\section*{Auger decay after a laser pulse: how much memory of the initial density survives?}

A pulse leaves a model of silicon with pair density $n_0=$ 10²¹ cm$^{-3}$ at $t=0$. Electron and hole densities are equal and uniform, and Auger recombination is the only loss. The low-density Auger coefficient is assumed to be $C=$ 10⁻³⁰ cm$^6$/s. Screening is assumed to keep the pair lifetime above $\tau_s=$ 6 ps, through
\begin{equation}
\tau(n)=-\frac{n}{dn/dt}=\tau_s+\frac{1}{Cn^2}. \label{life}
\end{equation}
Both $C$ and $\tau_s$ are constants. What limits $n$ after 5 ns, and how strongly does $n$ still depend on $n_0$? Measure this memory by $S=\partial\ln n/\partial\ln n_0$ at fixed $t$: a small relative change in $n_0$ changes $n$ by $S$ times as much.

\section*{Wrong attempt}

\textbf{This attempt contains an error.} Take the low-density law from the end of the pulse onwards:
\begin{equation}
\frac{dn}{dt}=-Cn^3 \quad\Rightarrow\quad n=\frac{n_0}{\sqrt{1+2Cn_0^2t}}. \label{wrong}
\end{equation}
Hence, whatever the excitation,
\begin{equation}
n<n_c=\frac{1}{\sqrt{2Ct}},\qquad S=\frac{1}{1+2Cn_0^2t}. \label{cap}
\end{equation}
Wrong answer: $n$ cannot exceed 1.000 × 10¹⁹ cm$^{-3}$, and $S=$ 1.00 × 10⁻⁴.

\section*{Symptom and faulty line}

At $n_0$, the cubic law gives a lifetime $1/(Cn_0^2)=$ 1 ps, which is shorter than $\tau_s$. The faulty line is the rate equation in \eqref{wrong}: it uses the low-density coefficient where screening has made the recombination rate per pair saturate.

\section*{Mended derivation}

Equation \eqref{life} gives
\begin{equation}
\frac{dn}{dt}=-\frac{Cn^3}{1+C\tau_s n^2}.
\end{equation}
Separate the variables and integrate from $n_0$ to $n$:
\begin{equation}
\frac{1}{2C}\left(\frac{1}{n^2}-\frac{1}{n_0^2}\right)+\tau_s\ln\frac{n_0}{n}=t. \label{right}
\end{equation}
Comparison with $1/(2Cn_c^2)=t$ shows that $n>n_c$ exactly when
\begin{equation}
\tau_s\ln\frac{n_0}{n}>\frac{1}{2Cn_0^2}.
\end{equation}

No other ceiling independent of $n_0$ replaces $n_c$. Insert any fixed density $N$ for $n$ in \eqref{right}: the left side grows without bound as $n_0\to\infty$. Since it decreases with $n$, the solution $n(t)$ exceeds $N$ once the left side at $N$ exceeds $t$.

Differentiating \eqref{right} at fixed $t$ gives $\tau(n_0)\,d\ln n_0=\tau(n)\,d\ln n$, so
\begin{equation}
S=\frac{\tau(n_0)}{\tau(n)}.
\end{equation}
The memory is the ratio of the initial lifetime to the present one.

Does a stronger pulse always go on erasing the memory of $n_0$? The plot shows $S$ against $n_0$ at fixed $t=$ 5 ns, with $C=$ 10⁻³⁰ cm$^6$/s and $\tau_s=$ 6 ps, for the cubic law and for the mended one. The two curves separate around the density where $1/(Cn_0^2)=\tau_s$: beyond it the wrong $S$ keeps falling, while the mended $S$ levels off near 6 × 10⁻⁴.

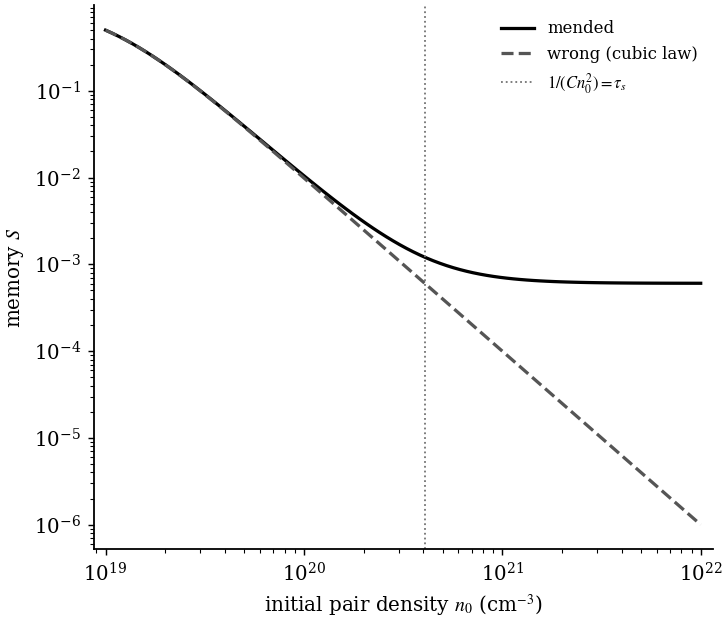

\section*{Size of the error}

After 5 ns the model gives:

\begin{center}
\begin{tabular}{lll}
 & Wrong & Mended\\ \hline
$n$ (cm$^{-3}$) & 1.000 × 10¹⁹ & 1.003 × 10¹⁹\\
$S$ & 1.00 × 10⁻⁴ & 7.03 × 10⁻⁴
\end{tabular}
\end{center}

The mended density lies above the supposed ceiling. The slip understates the density by 0.28\,\%, but the memory by a factor of 7.0.

For a pulse that leaves 10¹⁹ cm$^{-3}$ instead, the mended density after the same time is 7.072 × 10¹⁸ cm$^{-3}$. It stays below $n_c$, and the slip understates it by 0.010\,\%.

The ceiling $n_c$ therefore holds for every $n_0$ if the cubic law applies from $t=0$, that is, if $\tau_s=0$. With $\tau_s>0$, a sufficiently strong excitation breaks it.